# Residual axial nonuniformity after reversal of a neutron-doped silicon stack

A stack of float-zone silicon is doped by neutron capture in a flux that rises exponentially along its axis, and it is turned end for end between two equal exposures. I derive the donor profile that this leaves and the amount by which the ends exceed the centre. I then show that no other schedule of turns and shifts of the rigid stack gives a lower ratio of highest to lowest doping.

## 1. Premises and conventions

I use two axial coordinates. The coordinate $z$ is fixed in the irradiation channel. The coordinate $s$ is fixed in the silicon and is measured from the centre of the stack, so that $-L/2\le s\le L/2$ for a stack of length $L$. The donors belong to $s$ and the flux belongs to $z$, and each placement of the stack is a rule that gives $z$ in terms of $s$. I put $z=0$ where the centre of the stack lies during the first exposure.

**P1. Flux.** At every position that the silicon occupies, the neutron flux inside it is uniform over the cross-section and has the form

$$\phi(z,t)=\phi_0(t)\,e^{gz}. \tag{1}$$

The constant $g=\partial\ln\phi/\partial z$ is the logarithmic flux gradient, an inverse length. I point the $z$ axis towards higher flux, so $g>0$. The form (1) holds in both orientations of the stack. The amplitude $\phi_0(t)\ge0$ may vary in time, and it is zero while the stack is being moved and after the last exposure.

**P2. Conversion.** I model the doping as a chain of two steps. A target nucleus, $^{30}\mathrm{Si}$, captures a neutron with an effective cross-section $\sigma$ that is the same everywhere. The intermediate nucleus, $^{31}\mathrm{Si}$, decays at a rate $\lambda>0$ into a stable donor, $^{31}\mathrm{P}$. The model contains no other reaction.

**P3. Material.** The targets have a uniform initial density $n_t$, and the starting silicon contains no dopant. Atoms stay at their value of $s$. I count the donors after the intermediate nuclei have decayed.

**P4. Reversal.** The stack has no gaps and is turned as one rigid body, with its centre returned to the same place. A slice at $s$ therefore sits at $z=s$ in the first exposure and at $z=-s$ in the second.

**P5. Equal exposures.** I measure an exposure by the fluence that it delivers at $z=0$,

$$F_j=\int_{\text{exposure }j}\phi_0(t)\,dt ,$$

and I require $F_1=F_2=F/2$, where $F$ is the total. At constant amplitude this means equal times.

**P6. Conduction.** To convert doping into resistivity I take the electron density equal to the donor density $N$, the electrons as the sole carriers, and a uniform mobility $\mu$. With $q$ the elementary charge, the resistivity is $\rho=1/(q\mu N)$.

Throughout I write

$$u=\frac{gL}{2}, \tag{2}$$

which is the change in $\ln\phi$ between the centre of the stack and one end.

## 2. From fluence to donor density

I first need to establish that the two exposures add. Consider one slice, and let $\phi_s(t)$ be the flux at the place where that slice is at time $t$. Let $n$, $m$ and $N$ be its densities of targets, intermediate nuclei and donors. By P2 and P3,

$$\frac{dn}{dt}=-\sigma\phi_s n,\qquad \frac{dm}{dt}=\sigma\phi_s n-\lambda m,\qquad \frac{dN}{dt}=\lambda m .$$

The right-hand sides sum to zero, so $n+m+N$ keeps its initial value $n_t$. Dividing the first equation by $n$ and integrating over the whole irradiation gives $n=n_te^{-\sigma\Phi}$, where

$$\Phi(s)=\int\phi_s(t)\,dt$$

is the fluence received by the slice. Once the flux is off, the second equation makes $m$ fall as $e^{-\lambda t}$ towards zero. The conserved sum then gives the final donor density,

$$N(s)=n_t\left[1-e^{-\sigma\Phi(s)}\right]. \tag{3}$$

The decay rate has dropped out. The order of the exposures and the pause between them have dropped out as well, because they do not change the integral $\Phi$.

To linearise (3) with a known error, I put $x=\sigma\Phi$ and write

$$x-\left(1-e^{-x}\right)=\int_0^x\left(1-e^{-y}\right)dy .$$

For $y\ge0$ the integrand lies between $0$ and $y$, so the integral lies between $0$ and $x^2/2$. Dividing by $x$ gives

$$0\le 1-\frac{N}{n_t\sigma\Phi}\le\frac{\sigma\Phi}{2}. \tag{4}$$

I add the premise $\sigma\Phi\ll1$ and work from here on with the linear law

$$N(s)=\kappa\,\Phi(s),\qquad \kappa=n_t\sigma , \tag{5}$$

whose relative error is bounded by (4). Under (5) the donor densities produced by successive exposures add, as their fluences do.

## 3. The profile without and with reversal

For comparison I first give the whole fluence $F$ in one orientation. The slice at $s$ stays at $z=s$. The factor $e^{gs}$ in (1) does not depend on time and comes out of the fluence integral, so

$$N_{\rm one}(s)=N_c\,e^{gs},\qquad N_c=\kappa F . \tag{6}$$

Here $N_c$ is the donor density at the centre. This profile rises monotonically from $N_ce^{-u}$ to $N_ce^{u}$. Its ratio of highest to lowest doping is $e^{2u}$, and its full spread, in units of $N_c$, is

$$\Delta_{\rm one}=e^{u}-e^{-u}=2\sinh u . \tag{7}$$

The expansion of (7) starts with $2u=gL$, so the spread is of first order in the gradient.

Now I reverse the stack between the exposures. By P4 the slice at $s$ receives $F_1e^{gs}$ in the first and $F_2e^{-gs}$ in the second. Its total fluence is

$$\Phi(s)=F_1e^{gs}+F_2e^{-gs}.$$

With P5 both coefficients equal $F/2$, and (5) gives

$$\boxed{N(s)=N_c\,\frac{e^{gs}+e^{-gs}}{2}=N_c\cosh(gs)} \tag{8}$$

The centre stays at $z=0$ in both exposures, so its doping is the same $N_c$ as in (6).

The profile (8) is even in $s$, so the two ends are doped equally. Its derivative $N_cg\sinh(gs)$ has the sign of $s$. The doping therefore has its minimum at the centre and rises monotonically to its maximum at either end.

To see why a residue survives, I subtract the centre value and complete the square:

$$N(s)-N_c=\frac{N_c}{2}\left(e^{gs/2}-e^{-gs/2}\right)^2 . \tag{9}$$

This is positive for every $s\ne0$. Relative to the centre, a slice gains more during its exposure on the high-flux side than it loses during its exposure on the low-flux side. In the power series of $e^{gs}$ and $e^{-gs}$ the odd powers cancel between the exposures, and the even powers, all of which are positive, remain.

## 4. The end excess and its quadratic form

I define the end excess relative to the centre,

$$\varepsilon=\frac{N(\pm L/2)-N_c}{N_c}.$$

Setting $s=\pm L/2$ in (8) and (9) gives

$$\boxed{\varepsilon=\cosh\frac{gL}{2}-1=2\sinh^2\frac{gL}{4}} \tag{10}$$

Since the centre is the minimum and the ends are the maximum, $\varepsilon$ is also the full spread in units of $N_c$. The ratio of highest to lowest doping is $1+\varepsilon=\cosh u$. The factors $\kappa$ and $F$ have cancelled, so the gradient and the length determine $\varepsilon$ through their product.

The power series of the hyperbolic cosine gives

$$\varepsilon=\sum_{k=1}^{\infty}\frac{u^{2k}}{(2k)!}=\frac{g^2L^2}{8}+\frac{g^4L^4}{384}+\dots$$

I call the leading term

$$\varepsilon_2=\frac{u^2}{2}=\frac{g^2L^2}{8}. \tag{11}$$

Every term of the series is positive, so $\varepsilon_2<\varepsilon$. For a bound on the other side I form the ratio of term $k+1$ to term $k$:

$$\frac{u^2}{(2k+1)(2k+2)}\le\frac{u^2}{12}\qquad(k\ge1).$$

Term by term, the series is thus no larger than a geometric series with first term $\varepsilon_2$ and ratio $u^2/12$. For $u^2<12$ that series converges, and $\varepsilon\le\varepsilon_2/(1-u^2/12)$. Multiplying by the positive denominator and rearranging, I obtain

$$0<\frac{\varepsilon-\varepsilon_2}{\varepsilon}\le\frac{u^2}{12}=\frac{g^2L^2}{48}. \tag{12}$$

The quadratic form therefore underestimates the end excess, by a fraction no greater than $g^2L^2/48$.

To measure what the reversal has gained, I divide (10) by (7). With $\sinh u=2\sinh(u/2)\cosh(u/2)$,

$$\frac{\varepsilon}{\Delta_{\rm one}}=\frac{2\sinh^2(u/2)}{4\sinh(u/2)\cosh(u/2)}=\frac12\tanh\frac{u}{2}. \tag{13}$$

For a positive argument the hyperbolic tangent is smaller than both 1 and the argument. Reversal thus leaves less than half of the spread at any gradient, and less than the fraction $u/4=gL/8$ of it.

## 5. Deviations from the mean, and the resistivity

The coefficient $1/8$ in (11) belongs to the centre as reference. To refer the deviations to the mean doping, I integrate (8) over the length:

$$\bar N=\frac{N_c}{L}\int_{-L/2}^{L/2}\cosh(gs)\,ds=N_c\,\frac{\sinh u}{u}. \tag{14}$$

The unreversed profile (6) differs from (8) by the odd function $N_c\sinh(gs)$, whose integral vanishes. Both profiles have the same mean, so reversal redistributes the donors without changing their number.

Dividing the end value $N_c\cosh u$ and the centre value $N_c$ by (14), and expanding for small $u$, gives

$$\frac{N(\pm L/2)}{\bar N}-1=u\coth u-1=\frac{g^2L^2}{12}+O(u^4), \tag{15}$$

$$1-\frac{N_c}{\bar N}=1-\frac{u}{\sinh u}=\frac{g^2L^2}{24}+O(u^4). \tag{16}$$

The two leading terms add up to $g^2L^2/8$. At this order two thirds of the spread lie above the mean and one third below it.

For the root-mean-square deviation I use $\cosh^2y=(1+\cosh2y)/2$, which gives the mean square

$$\overline{N^2}=\frac{N_c^2}{2}\left(1+\frac{\sinh u\cosh u}{u}\right).$$

Dividing by $\bar N^2$ and subtracting 1, I find that the relative deviation $r$ obeys

$$r^2=\frac{u^2}{2\sinh^2u}+\frac{u\coth u}{2}-1 . \tag{17}$$

The expansions needed are $u^2/\sinh^2u=1-u^2/3+u^4/15+\dots$ and $u\coth u=1+u^2/3-u^4/45+\dots$ The constant and quadratic terms cancel in (17), leaving $r^2=u^4/45+O(u^6)$. To leading order, $r=g^2L^2/(12\sqrt5)$.

By P6 the resistivity is inversely proportional to (8):

$$\rho(s)=\frac{\rho_c}{\cosh(gs)},\qquad \rho_c=\frac{1}{q\mu N_c}. \tag{18}$$

It is highest at the centre. At the ends it is lower by the fraction

$$1-\frac{\rho(\pm L/2)}{\rho_c}=1-\frac{1}{\cosh u}=\frac{\varepsilon}{1+\varepsilon}. \tag{19}$$

## 6. Unequal exposures, shifts and repeated turns

I now drop P5 and relax P4. The stack remains one rigid body inside the field (1), but I allow any finite number of exposures. In exposure $j$ its centre is at $z=a_j$ and its orientation is $\eta_j=\pm1$, so that the slice at $s$ sits at $z=a_j+\eta_js$. That slice then receives the fluence $F_je^{ga_j}e^{\eta_jgs}$.

Collecting the exposures by orientation, I get

$$N(s)=\kappa\left(Ae^{gs}+Be^{-gs}\right), \tag{20}$$

$$A=\sum_{\eta_j=+1}F_je^{ga_j},\qquad B=\sum_{\eta_j=-1}F_je^{ga_j}.$$

The whole schedule enters through the two non-negative numbers $A$ and $B$. If one of them is zero, the profile is a single exponential and the ratio of highest to lowest doping is $e^{2u}$, as in Section 3. If both are positive, I define the imbalance

$$\theta=\frac12\ln\frac{A}{B}.$$

Then $A=\sqrt{AB}\,e^{\theta}$ and $B=\sqrt{AB}\,e^{-\theta}$, and (20) becomes

$$N(s)=2\kappa\sqrt{AB}\,\cosh(gs+\theta). \tag{21}$$

The profile is still a hyperbolic cosine, with its minimum moved to $s=-\theta/g$.

Along the stack the argument of (21) runs from $\theta-u$ to $\theta+u$. Its largest absolute value is $|\theta|+u$. Its smallest absolute value is zero if $|\theta|\le u$, because the minimum then lies within the stack, and it is $|\theta|-u$ otherwise. The ratio $R$ of highest to lowest doping is therefore

$$R=\begin{cases}\cosh(u+|\theta|), & |\theta|\le u,\\ \cosh(|\theta|+u)/\cosh(|\theta|-u), & |\theta|\ge u.\end{cases} \tag{22}$$

The two branches agree at $|\theta|=u$. The first increases with $|\theta|$ because the hyperbolic cosine increases for positive argument. On the second,

$$\frac{d\ln R}{d|\theta|}=\tanh(|\theta|+u)-\tanh(|\theta|-u)>0,$$

and $R$ tends to $e^{2u}$ as $|\theta|$ grows without bound. Thus $R$ increases strictly with $|\theta|$ over the whole range, and

$$\boxed{R\ge\cosh\frac{gL}{2}} \tag{23}$$

with equality if and only if $A=B$. A single reversal under P4 and P5 has $A=B=F/2$ and reaches this bound. Further turns or shifts of the rigid stack cannot lower the residue (10).

For two exposures of opposite orientation, the definition of $\theta$ reads

$$\theta=\frac12\ln\frac{F_1}{F_2}+\frac{g\,(a_1-a_2)}{2}. \tag{24}$$

A shift common to both exposures cancels in (24), so it changes the level of the doping and leaves its shape alone. A difference between the two positions acts as an inequality of the exposures does, and the choice $F_1/F_2=e^{-g(a_1-a_2)}$ compensates it.

These results fix the limits set by a tolerance. Suppose I require $R\le1+\varepsilon_*$ for some $\varepsilon_*>0$, and define $w=\operatorname{arcosh}(1+\varepsilon_*)$. By (23) a schedule that meets the requirement exists when $u\le w$ and does not exist otherwise. The greatest admissible length is

$$L_{\max}=\frac{2w}{g}. \tag{25}$$

For a shorter stack with $u\le w\le2u$, the value $|\theta|=w-u$ lies on the first branch of (22) and gives $R=\cosh w$. Since $R$ increases with $|\theta|$, the requirement is equivalent to

$$|\theta|\le w-u . \tag{26}$$

## 7. A stack whose pieces are turned in place

For a stack made of separate ingots, P4 requires both that each piece be turned and that the order of the pieces be inverted. To find what the second operation contributes, I leave it out. Take $K$ pieces of equal length $L/K$, with centres at $s=c_k$, and turn each about its own centre between two equal exposures.

A slice in piece $k$ sits first at $z=s$ and then at $z=2c_k-s$. Adding the two fluences and taking out the common factor $e^{gc_k}$ gives

$$N(s)=\frac{N_c}{2}\left[e^{gs}+e^{g(2c_k-s)}\right]=N_c\,e^{gc_k}\cosh\big[g(s-c_k)\big],$$

where $N_c$ still stands for $\kappa F$. Each piece is symmetric about its own centre, but its level carries the factor $e^{gc_k}$.

The outermost centres are at $\pm(L/2)(1-1/K)$. The highest doping is at the ends of the piece in the highest flux, and the lowest is at the centre of the piece in the lowest flux. Their ratio is

$$R_K=e^{2u(1-1/K)}\cosh\frac{u}{K}. \tag{27}$$

For $K=1$ this returns $\cosh u$. For $K\ge2$ the exponent is at least $u$, so $R_K>e^u>\cosh u$. Turning the pieces in place leaves a spread of first order in $gL$ across the stack.

## 8. What the exponential premise contributes

I restore P4 and P5 and replace $e^{gz}$ in (1) by a smooth positive shape $f(z)$ with $f(0)=1$. The addition of fluences in Section 3 goes through unchanged and gives the even part of the shape:

$$N(s)=N_c\,\frac{f(s)+f(-s)}{2}.$$

Taylor expansion at $s=L/2$ removes the odd derivatives and leaves

$$\varepsilon=\frac{f''(0)\,L^2}{8}+O(L^4). \tag{28}$$

The leading residue is set by the curvature of the flux at the centre. For the exponential, $f''(0)=g^2$, and (28) reproduces (11). For $f=\exp(gz+bz^2/2)$, with $b$ a constant, the curvature is $g^2+b$ and the leading excess is $(g^2+b)L^2/8$. For the linear shape $f=1+gz$ with $gL<2$, the even part is 1 and the doping is uniform.

All three shapes have the same logarithmic gradient $g$ at the centre. That value alone therefore does not fix the residue. Equations (8) and (10) hold when the gradient is constant over the whole stack, as P1 states. Their range of validity is P1 to P5 together with $\sigma\Phi\ll1$.

## 9. Numerical illustration

I take a silicon stack of length $L$ = 600 mm in a flux with logarithmic gradient $g$ = 0.8 m$^{-1}$. I ask for a centre doping $N_c$ = 5 × 10¹³ cm$^{-3}$ and set the tolerance at $\varepsilon_*$ = 4 %.

For the absolute scale I assume round model parameters: a target density $n_t$ = 1.5 × 10²¹ cm$^{-3}$, a cross-section $\sigma$ = 10⁻²⁵ cm$^2$, a constant amplitude $\phi_0$ = 10¹³ cm$^{-2}$ s$^{-1}$ and a mobility $\mu$ = 1400 cm$^2$/(V s). The fluence, the exposure time, the linearisation error and the resistivities are results of this model. Under the linear law, the doping ratios are independent of the assumed parameters.

**Exposure.** From (5) and (6), the total fluence at the centre is $F=N_c/\kappa$ = 3.33 × 10¹⁷ cm$^{-2}$. Each of the two exposures lasts $F/(2\phi_0)$ = 1.67 × 10⁴ s. The largest fluence is $F\cosh u$, at the ends, and there (4) bounds the relative error of the linear law by 1.7 × 10⁻⁸.

**Without reversal.** Equation (2) gives $u$ = 0.240. The high-flux end would carry 1.616 times the doping of the low-flux end. The spread (7) would be 48.5 % of the centre value.

**With reversal.** The table lists the contribution of each exposure in units of $N_c$, their sum (8), and the model resistivity (18).

| $s/L$ | First, $e^{gs}/2$ | Second, $e^{-gs}/2$ | $N/N_c$ | $\rho$ (Ω cm) |
|---|---|---|---|---|
| $-1/2$ | 0.3933 | 0.6356 | 1.0289 | 86.7 |
| $-1/4$ | 0.4435 | 0.5637 | 1.0072 | 88.5 |
| $0$ | $1/2$ | $1/2$ | $1$ | 89.2 |
| $1/4$ | 0.5637 | 0.4435 | 1.0072 | 88.5 |
| $1/2$ | 0.6356 | 0.3933 | 1.0289 | 86.7 |

The end excess (10) is $\varepsilon$ = 2.894 %, and the quadratic form (11) gives $\varepsilon_2$ = 2.880 %. The quadratic form falls short by 0.479 % of $\varepsilon$, within the bound of 0.480 % from (12).

By (14) the mean doping is 1.0096 times the centre value. The ends lie 1.91 % above the mean and the centre lies 0.954 % below it, from (15) and (16). The root-mean-square deviation (17) is 0.854 %. By (19) the resistivity at the ends is 2.81 % below that at the centre.

**Margins.** The reversed stack meets the tolerance, and (25) allows a length of up to 705 mm. Here $w$ = 0.282 lies between $u$ and $2u$, so (26) applies and allows an imbalance $|\theta|$ of up to 0.0419. By (24) this corresponds to a ratio of 1.087 between the larger and the smaller exposure at unchanged position. With equal exposures it corresponds to a distance of 105 mm between the two positions of the centre, provided (1) holds over both placements.

If the same stack consists of 3 equal pieces and each is turned in place, (27) gives a ratio of highest to lowest doping of 1.382, which violates the tolerance.

The stack length $L$ is varied in the plot at fixed $g$ = 0.8 m$^{-1}$, with $R-1$ shown on logarithmic axes for no reversal, for 3 pieces turned in place (27), and for reversal of the whole stack (10). For short stacks the first two curves rise in proportion to $L$, whereas the third rises as $L^2$. The reversed stack meets the tolerance of 4 % up to $L_{\max}$ = 705 mm, while the other two arrangements exceed it at every length shown.

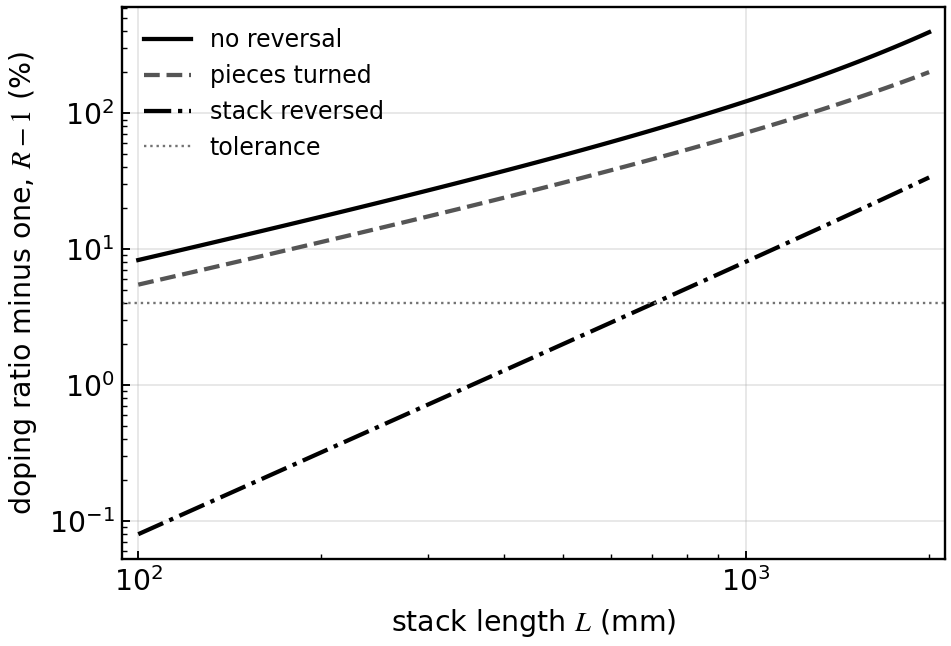

**Outcome.** One reversal of the whole stack between equal exposures reduces the axial spread from 48.5 % to 2.89 % of the centre doping, a factor of 16.7 by (13). By (23), the remaining end-to-centre ratio of 1.0289 is the lowest ratio of highest to lowest doping that this rigid stack can reach in this flux.